# The critical point of the Møller–Plesset Hamiltonian on the negative axis

I work in atomic units (energies in hartree, lengths in bohr), without relativity and with a fixed nucleus of charge $Z$. The $N$ electrons have a closed-shell Hartree–Fock (HF) determinant $\Phi$ built from real orbitals. With $h=-\tfrac12\nabla^2-Z/r$ and the Coulomb-minus-exchange operator $v^{\rm HF}$ of $\Phi$, the Fock operator is $f=h+v^{\rm HF}$. I assume that the occupied spin orbitals are its $N$ lowest, that a gap separates them from the rest of its spectrum, that they decay at least exponentially, and that the highest has energy $-I<0$. The Møller–Plesset (MP) Hamiltonian is

$$H(z)=\sum_i\left[h_i+(1-z)v_i^{\rm HF}\right]+zV=\sum_i f_i+zW,\tag{1}$$

with $V=\sum_{i<j}1/r_{ij}$ and $W=V-\sum_i v_i^{\rm HF}$. The operator $v^{\rm HF}$ stays that of $\Phi$ for every $z$ and for every number of electrons on which I let $H(z)$ act.

The HF-connected energy $E(z)$ is the eigenvalue that belongs to $\Phi$ at $z=0$, continued along the real axis. Its Taylor series $\sum_m E^{(m)}z^m$ is the MP series. The physical Hamiltonian is $H(1)$, so the series diverges at the physical point if its radius of convergence $R$ is below 1.

## Problem 1. The field far from the atom

*Move a group of $k$ electrons to a distance $r$ that is large compared with both the atom and the group. Find the potential that each of them feels from the atom, to order $1/r$.*

**Solution.** I collect four terms from (1). The nucleus gives $-Z/r$. The Coulomb part of $v^{\rm HF}$ is the potential of $N$ electrons near the nucleus and gives $(1-z)N/r$. Each term of the exchange part contains an occupied orbital as a factor, so its action on a remote wave packet falls off at least exponentially and adds nothing at order $1/r$. The $N-k$ electrons left behind give $z(N-k)/r$. The sum is

$$v_k(r)=\frac{-Z+(1-z)N+z(N-k)}{r}=\frac{N-Z-kz}{r}.\tag{2}$$

A single remote electron therefore feels $(N-Z-z)/r$. The whole group has the potential energy $Q_k/r$, where

$$Q_k=k(N-Z-kz).$$

For $N\ge Z$ and $z<0$ I have $Q_k>0$. The atom then repels the group, while the term $zV$ makes the members of the group attract one another.

## Problem 2. Electron clusters and their thresholds

*For $z<0$, find how the lowest energy of $k$ free electrons depends on $z$, evaluate it for a pair, and locate the continuum of $H(z)$.*

**Solution.** I put $\lambda=-z>0$. Far from the atom the group has its kinetic energy and the attraction $-\lambda\sum_{i<j}1/r_{ij}$. The substitution $\mathbf r_i=\mathbf r_i'/\lambda$ turns this Hamiltonian into $\lambda^2$ times the one for $\lambda=1$. The bottom of its spectrum over antisymmetric states is thus $-c_kz^2$, with $c_k$ independent of $z$ and $c_1=0$.

A pair has reduced mass $1/2$, so its relative motion is governed by $-\nabla^2-\lambda/r_{12}$. For $\psi=e^{-\lambda r_{12}/2}$ I find

$$-\nabla^2\psi=\left(-\frac{\lambda^2}{4}+\frac{\lambda}{r_{12}}\right)\psi .$$

Hence $\psi$ is an eigenfunction with energy $-\lambda^2/4$. It has no node and is the ground state, and its symmetry under exchange makes the pair a spin singlet. A pair is bound at every negative $z$, with energy $-z^2/4$.

For larger $k$ I use a trial state of $\lfloor k/2\rfloor$ such pairs far apart, with a free electron added if $k$ is odd. The variational principle gives

$$c_2=\frac14,\qquad c_k\ge\bar c_k=\frac14\left\lfloor\frac k2\right\rfloor .\tag{3}$$

Let $E_M(z)$ be the bottom of the spectrum of (1) for $M$ electrons, with $E_0=0$. The potential (2) vanishes at infinity, and the centre of mass of the group can carry any kinetic energy. A continuum therefore starts at each of the thresholds

$$T_k(z)=E_{N-k}(z)-c_kz^2,\qquad\text{in particular}\qquad T_2(z)=E_{N-2}(z)-\frac{z^2}{4}.\tag{4}$$

The interactions have Coulomb singularities and vanish at infinity, so the Hunziker–van Winter–Zhislin theorem applies: the continuum of $H(z)$ begins at $T(z)=\min_kT_k(z)$.

## Problem 3. The energy of a determinant as a function of z

*Find the expectation value of $H(z)$ in a determinant obtained from $\Phi$ by removing or moving electrons.*

**Solution.** I take orthonormal spin orbitals that include the occupied ones. Their occupations are $n_i^0$ in $\Phi$ and $n_i$ in the new determinant, and $\varepsilon_i=\langle i|f|i\rangle$. With

$$(ij|kl)=\iint\frac{\phi_i(1)\phi_j(1)\,\phi_k(2)\phi_l(2)}{r_{12}}\,d^3r_1\,d^3r_2$$

for the spatial parts, the Coulomb and exchange integrals are $J_{ij}=(ii|jj)$ and $K_{ij}=(ij|ij)$. I write $u_{ij}=J_{ij}-K_{ij}$ for equal spins and $u_{ij}=J_{ij}$ for opposite spins, so that $u_{ii}=0$. The Slater–Condon rules give

$$\langle W\rangle=\frac12\sum_{ij}n_in_ju_{ij}-\sum_{ij}n_in_j^0u_{ij}.$$

For $\Phi$ itself this is $E^{(1)}=-\tfrac12\sum_{ij}n_i^0n_j^0u_{ij}$, and $E^{(0)}=\sum_in_i^0\varepsilon_i$. Completing the square with $m_i=n_i-n_i^0$, I get for any number of electrons

$$\langle H(z)\rangle=E^{(0)}+zE^{(1)}+\sum_im_i\varepsilon_i+\frac z2\sum_{ij}m_im_ju_{ij}.\tag{5}$$

I need two cases. If $k$ electrons are removed, the last two terms are $I_k+zU_k$, where $I_k=-\sum_i\varepsilon_i>0$ and $U_k=\sum_{i<j}u_{ij}$, both sums running over the emptied spin orbitals. For the two electrons of a highest orbital $p$ this gives $I_2=2I$ and $U_2=J_{pp}\equiv J$.

If that pair is moved from $p$ into an empty orbital $s$, the last two terms of (5) are $D+gz$, with

$$D=2(\varepsilon_s+I),\qquad g=J+J_{ss}-4J_{ps}+2K_{ps}.\tag{6}$$

The four hole–particle combinations each contribute $-J_{ps}$, and the two of equal spin each add $K_{ps}$.

## Problem 4. A threshold overtakes the HF-connected state

*Suppose that, as long as $E(z)$ lies below the continuum on the negative axis, its slope obeys $E'(z)\le E^{(1)}+\eta$ with a constant $\eta\ge0$. Show that $E(z)$ meets the continuum at a finite $z_c<0$, and bound $|z_c|$.*

**Solution.** I first relate the premise to the wavefunction. By the Hellmann–Feynman theorem $E'(z)=\langle V\rangle-\langle\sum_iv_i^{\rm HF}\rangle$. The operator $v^{\rm HF}$ is non-negative, because each occupied spin orbital $\phi_j$ contributes

$$\frac12\iint\frac{|\chi(1)\phi_j(2)-\phi_j(1)\chi(2)|^2}{r_{12}}$$

to its expectation value in a spin orbital $\chi$. So $E'\le\langle V\rangle$, and the premise holds whenever $\langle V\rangle$ stays bounded, that is, whenever the state does not itself contract into an ever smaller cluster.

An eigenvalue below the continuum continues analytically along the real axis, by the Kato–Rellich theory. I define the Stillinger critical point $z_c$ as the first point to the left of the origin at which $E(z)$ reaches $T(z)$. Integrating the slope from $z$ to 0 gives, for $z_c<z<0$,

$$E(z)\ge E^{(0)}+z\left(E^{(1)}+\eta\right).$$

The determinant with $k$ electrons removed is a trial function for $E_{N-k}$. With (3), (4) and (5),

$$T(z)\le T_k(z)\le E^{(0)}+zE^{(1)}+I_k+zU_k-\bar c_kz^2 .$$

Subtraction leaves

$$T(z)-E(z)\le I_k+z(U_k-\eta)-\bar c_kz^2.\tag{7}$$

For $k\ge2$ the right side is a downward parabola that is positive at the origin. It has one negative zero, $z=-\zeta_k$, and the left side cannot stay positive down to that point. Therefore

$$|z_c|\le\zeta_k(\eta)=\frac{\sqrt{(U_k-\eta)^2+4\bar c_kI_k}-(U_k-\eta)}{2\bar c_k}\tag{8}$$

for every $k$ from 2 to $N$. The pair alone makes $z_c$ finite, with

$$\zeta_2(\eta)=2\sqrt{(J-\eta)^2+2I}-2(J-\eta).$$

Evaluating the parabola at $z=-1$ shows that $\zeta_k<1$ is equivalent to

$$\eta<U_k+\bar c_k-I_k.\tag{9}$$

I call it the first-order picture when $E$ and $E_{N-k}$ are both replaced by their determinant lines (5). In that picture the pair threshold crosses $E$ at $-\zeta_2(0)$, and the threshold of a larger cluster crosses at $-\zeta_k(0)$ or closer to the origin. The one-electron threshold keeps the distance $I$ from $E$, since $U_1=c_1=0$.

## Problem 5. The critical point is a singularity

*Model the neighbourhood of $z_c$ by one level $E_b(z)$ and one cluster continuum with energies $T(z)+\omega$, $\omega\ge0$, coupled by matrix elements $z\sqrt{\rho(\omega)}$. Take $E_b$ and $T$ analytic near $z_c$ and $N\ge Z$. Show that $E(z)$ is singular at $z_c$.*

**Solution.** The cluster has mass $k$ and speed $\sqrt{2\omega/k}$, and it must pass the Coulomb barrier $Q_k/r$ of Problem 1. I accordingly take $\rho$ to be a positive, continuous, bounded and integrable function of $\omega$ times the Gamow factor $\exp(-2\pi Q_k\sqrt{k/2\omega})$, with $Q_k>0$ fixed at its value at $z_c$.

Eliminating the continuum amplitudes from the eigenvalue equation gives

$$E=E_b-z^2\int_0^\infty\frac{\rho(\omega)\,d\omega}{T+\omega-E}.$$

With $y=T-E$ and $\Delta=T-E_b$ this becomes

$$y=\Delta(z)+z^2G(y),\qquad G(y)=\int_0^\infty\frac{\rho(\omega)\,d\omega}{y+\omega}.\tag{10}$$

The critical point is where $y$ reaches zero. I differentiate (10) and let $y\to0$ from above:

$$y'(z_c)=\frac{\Delta'(z_c)+2z_cG(0)}{1+z_c^2\int_0^\infty\rho(\omega)\,\omega^{-2}\,d\omega}.$$

The Gamow factor makes the integrals finite. I add the premise that the numerator is not zero, so that the level meets the threshold at a finite angle.

Now suppose that $E(z)$ were analytic at $z_c$. Then $y(z)$ would have a simple zero there and an analytic inverse $z(y)$. By (10), $G(y)=[y-\Delta(z(y))]/z(y)^2$ would be analytic in a whole disc around $y=0$. But the Sokhotski–Plemelj formula gives

$$\operatorname{Im}G(-\omega\pm i0)=\mp\pi\rho(\omega),$$

so $G$ jumps across the negative axis at points arbitrarily close to $y=0$. This is a contradiction, and $E(z)$ is singular at $z_c$.

An MP series with $R>|z_c|$ would continue $E(z)$ analytically through $z_c$. Under the premises of Problems 4 and 5 I therefore have

$$R\le|z_c|\le\zeta_k(\eta).\tag{11}$$

## Problem 6. What a finite basis makes of the critical point

*Project $H(z)$ on $\Phi$ and the determinant with the pair moved from $p$ to $s$. Taking $D>0$, find the singularities of the HF-connected eigenvalue and follow them as the coupling vanishes.*

**Solution.** In a finite basis $H(z)$ is a matrix that is linear in $z$ and Hermitian for real $z$. By Rellich's theorem its eigenvalues can be followed analytically along the whole real axis, so their singularities lie off that axis.

My two determinants differ in two spin orbitals. The one-electron operators in (1) do not connect them, and $zV$ connects them by $zd$ with

$$d=K_{ps}>0 .$$

After subtracting $E^{(0)}+zE^{(1)}$ from the diagonal and using (6), I have the matrix

$$\begin{pmatrix}0&zd\\ zd&D+gz\end{pmatrix}.$$

The eigenvalue that vanishes at $z=0$ is

$$e(z)=\frac12\left[D+gz-\sqrt{(D+gz)^2+4d^2z^2}\right].\tag{12}$$

The radicand factorises as $[D+(g+2id)z][D+(g-2id)z]$. Its two simple zeros are square-root branch points,

$$z_\pm=-\frac{D}{g\pm2id}=\frac{D\,(-g\pm2id)}{g^2+4d^2},\qquad R=|z_\pm|=\frac{D}{\sqrt{g^2+4d^2}}.\tag{13}$$

They lie in the left half-plane when $g>0$. For $g\ne0$ their distance from the real axis is

$$\operatorname{Im}z_+=\frac{2dD}{g^2}\,\frac{1}{1+4d^2/g^2},\tag{14}$$

which is $2dD/g^2$ to leading order in $d/g$.

As $d\to0$ at fixed $D$ and $g>0$, the two branch points close in on the real point $-D/g$. For real $z$, the eigenvalue (12) tends to $\min(0,D+gz)$, which has a kink at that point. The line of the excited determinant crosses that of $\Phi$ there. For $d>0$ the eigenvalue (12) stays below both lines at that point, and a conjugate pair of branch points takes the place of the kink.

To order $d^2$, expansion of (12) gives $e=-z^2d^2/(D+gz)$, and so

$$E^{(m)}=-\frac{d^2}{D}\left(-\frac gD\right)^{m-2}+O(d^4),\qquad m\ge2.\tag{15}$$

For $g>D$ these leading parts alternate in sign and grow with $m$. A weaker coupling lowers their common prefactor and leaves their ratio unchanged.

## Problem 7. Thresholds of a model fluoride ion

*Set up a model of F⁻, with $Z$ = 9, $N$ = 10 and the configuration $1s^22s^22p^6$. Evaluate (8) for a $2p$ pair and for the whole $2p$ shell.*

**Solution.** The nucleus and the four $s$ electrons form a frozen core, which acts as a point charge $Z-4$. The six valence electrons fill the orbitals

$$p_\mu=2\sqrt a\left(\frac{2a}{\pi}\right)^{3/4}x_\mu\,e^{-ar^2},\qquad\mu=1,2,3,$$

where $x_\mu$ are Cartesian coordinates. For $p$ functions I add to the core a short-range nonlocal (separable) pseudopotential, chosen so that these orbitals are Fock eigenfunctions with energy $-I$. I assume $a$ = 0.8 bohr⁻² and $I$ = 0.2 hartree. All numbers below belong to this model.

I get the integrals from the Fourier transforms of the orbital products, marked by a tilde:

$$(ij|kl)=\frac2\pi\int_0^\infty\left\langle\widetilde{\phi_i\phi_j}^{\,*}\;\widetilde{\phi_k\phi_l}\right\rangle dq,\qquad\widetilde{p_\mu p_\nu}=\left(\delta_{\mu\nu}-\frac{q_\mu q_\nu}{4a}\right)e^{-q^2/8a}.\tag{16}$$

The brackets average over the directions of $\mathbf q$, with $\langle q_1^2\rangle=q^2/3$, $\langle q_1^4\rangle=q^4/5$ and $\langle q_1^2q_2^2\rangle=q^4/15$. The weight $e^{-q^2/4a}$ has the integral $\sqrt{\pi a}$, and under it the means of $q^2$ and $q^4$ are $2a$ and $12a^2$. This gives

$$J=2\sqrt{\frac a\pi}\left(1-\frac13+\frac3{20}\right)=\frac{49}{30}\sqrt{\frac a\pi},$$

$$J_{12}=2\sqrt{\frac a\pi}\left(1-\frac13+\frac1{20}\right)=\frac{43}{30}\sqrt{\frac a\pi},\qquad K_{12}=\frac1{10}\sqrt{\frac a\pi}.$$

The full shell contains three pairs within one orbital and twelve pairs in different orbitals, six of the latter with equal spins. Hence

$$U_6=3J+12J_{12}-6K_{12}=\frac{43}{2}\sqrt{\frac a\pi},\qquad I_6=6I,\qquad\bar c_6=\frac34 .$$

Numerically $J$ = 0.824 hartree and $U_6$ = 10.8 hartree. In the first-order picture the pair threshold crosses at $z$ = −0.429, and the six-electron threshold has crossed by $z$ = −0.110. The larger cluster comes first: its cost $I_k$ is three times that of the pair, while $U_k$ counts fifteen interactions in place of one.

With an assumed slope excess $\eta$ = 0.3 hartree, (8) gives $\zeta_2$ = 0.594 and $\zeta_6$ = 0.113. By (9), $\zeta_6$ remains below 1 for any $\eta$ below 10.4 hartree. 

## Problem 8. Successive diffuse shells on the fluoride ion

*Add diffuse shells to the model, one after another. For each enlarged basis, move a $2p$ pair into the newest shell, locate the branch points of the two-determinant problem, and find their limit.*

**Solution.** I represent shell $n$ by the function $s=(2\beta/\pi)^{3/4}e^{-\beta r^2}$, which is orthogonal to the $p_\mu$ by parity. I assume $\beta$ = 0.08 bohr⁻² for the first shell and an assumed ratio of 4 between each exponent and the next smaller one. This function has the kinetic energy $3\beta/2$ and $\langle1/r\rangle=\sqrt{8\beta/\pi}$. The new transforms are

$$\widetilde{ss}=e^{-q^2/8\beta},\qquad\widetilde{p_\mu s}=-\frac{i\sqrt a\,q_\mu}{a+\beta}\left(\frac{2\sqrt{a\beta}}{a+\beta}\right)^{3/2}e^{-q^2/[4(a+\beta)]}.$$

Inserting them in (16), I obtain

$$J_{ss}=2\sqrt{\frac\beta\pi},\qquad J_{ps}=\sqrt{\frac{8a\beta}{\pi(a+\beta)}}\left[1-\frac{\beta}{3(a+\beta)}\right],$$

$$d=K_{ps}=\frac83\sqrt{\frac2\pi}\,\frac{a^{5/2}\beta^{3/2}}{(a+\beta)^{7/2}}.\tag{17}$$

An electron in $s$ has a Coulomb interaction with six valence electrons and exchanges with three of them, so

$$\varepsilon_s=\frac32\beta-(Z-4)\sqrt{\frac{8\beta}{\pi}}+6J_{ps}-3K_{ps}.$$

Equations (6), (13) and (17) now give the table, with $\beta$ in bohr⁻² and $D$, $g$, $d$ in hartree. Each row is a separate two-determinant problem.

| $n$ | $\beta$ | $D$ | $g$ | $d$ | $\operatorname{Re}z_+$ | $\operatorname{Im}z_+$ | $2dD/g^2$ | $R$ |
|---|---|---|---|---|---|---|---|---|
| 1 | 0.0800 | 0.875 | −0.440 | 0.0431 | 1.92 | 0.376 | 0.391 | 1.95 |
| 2 | 0.0200 | 0.815 | 0.113 | 0.00690 | −7.09 | 0.864 | 0.877 | 7.15 |
| 3 | 0.00500 | 0.628 | 0.457 | 9.20 × 10⁻⁴ | −1.37 | 0.00554 | 0.00554 | 1.37 |
| 4 | 0.00125 | 0.515 | 0.639 | 1.17 × 10⁻⁴ | −0.806 | 2.95 × 10⁻⁴ | 2.95 × 10⁻⁴ | 0.806 |
| 5 | 3.13 × 10⁻⁴ | 0.457 | 0.731 | 1.47 × 10⁻⁵ | −0.625 | 2.51 × 10⁻⁵ | 2.51 × 10⁻⁵ | 0.625 |
| 6 | 7.81 × 10⁻⁵ | 0.428 | 0.778 | 1.84 × 10⁻⁶ | −0.551 | 2.60 × 10⁻⁶ | 2.60 × 10⁻⁶ | 0.551 |

For the first shell the term $-4J_{ps}$ makes $g$ negative, and the branch points lie in the right half-plane. From the second shell on they lie in the left half-plane, and each further shell brings them closer to the real axis. The radius exceeds 1 for the first three shells and is below 1 for the last three, whose series therefore diverge at $z=1$.

For the fourth shell the second-order energy is −2.65 × 10⁻⁸ hartree. The leading parts (15) alternate and grow by a factor 1.24 per order, so that they reach a size of 0.0072 hartree at order 60.

To find the limit I expand for small $\beta$, where $J_{ps}=\langle1/r\rangle+O(\beta^{3/2})$:

$$D+gz=2I+z(J+J_{ss})+2(N-Z-2z)\left\langle\frac1r\right\rangle+O(\beta).$$

The coefficient of $\langle1/r\rangle$ is the barrier strength $Q_2$ of Problem 1. Both $J_{ss}$ and $\langle1/r\rangle$ vanish as $\sqrt\beta$, so $D\to2I$ and $g\to J$. With (14) and (17),

$$\operatorname{Re}z_\pm\to-\frac{2I}{J},\qquad\operatorname{Im}z_+\simeq\frac{2dD}{g^2}\simeq\frac{32}{3}\sqrt{\frac2\pi}\,\frac{I\,\beta^{3/2}}{aJ^2}\to0 .$$

In this limit each added shell divides the imaginary part by 8.0, and the branch points meet on the negative axis at $z$ = −0.485.

That point is the zero of $2I+zJ$, the first-order gap to the pair threshold without its term $-z^2/4$. Two electrons in one ever wider orbital leave the atom, but their mutual attraction $zJ_{ss}$ vanishes as they go. Including the binding of the pair moves the first-order crossing to −0.429, and letting all six valence electrons leave moves it to −0.110 or closer to the origin. The two-determinant problems thus have branch points that tend to a real point inside the unit circle, and in the first-order picture the pair and six-electron thresholds cross closer to the origin still.

The exponent $\beta$ varies continuously in the figure, which shows the radius $R$ of (13) at fixed $a$ = 0.8 bohr⁻² and $I$ = 0.2 hartree, with the six shells of the table as points. As $\beta$ decreases, $R$ peaks near the sign change of $g$, falls below 1 between the third and fourth shells, and levels off at $2I/J$ = 0.485. It stays well above $\zeta_6(0)$ = 0.110, the distance within which the six-electron threshold crosses in the first-order picture.

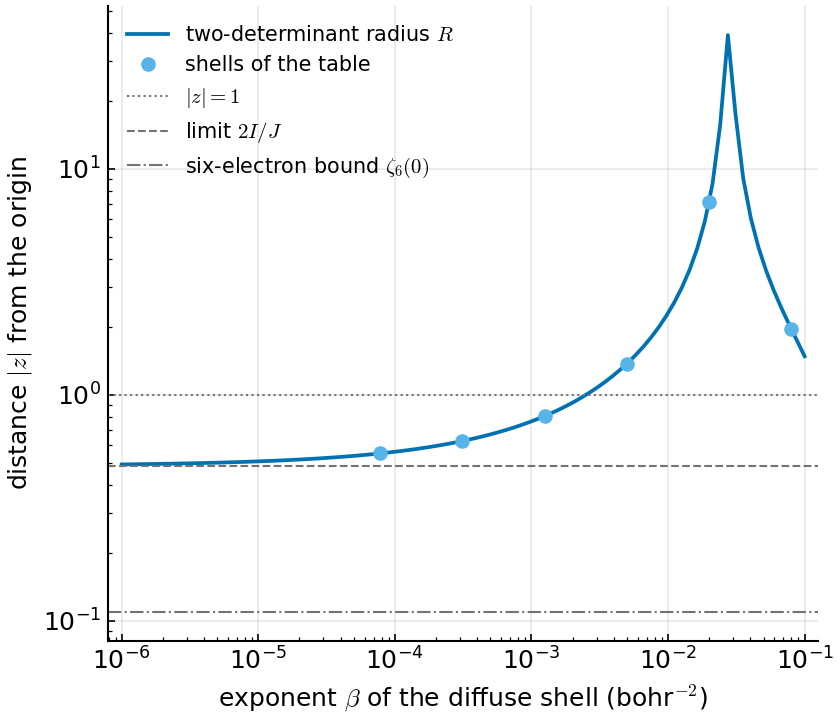

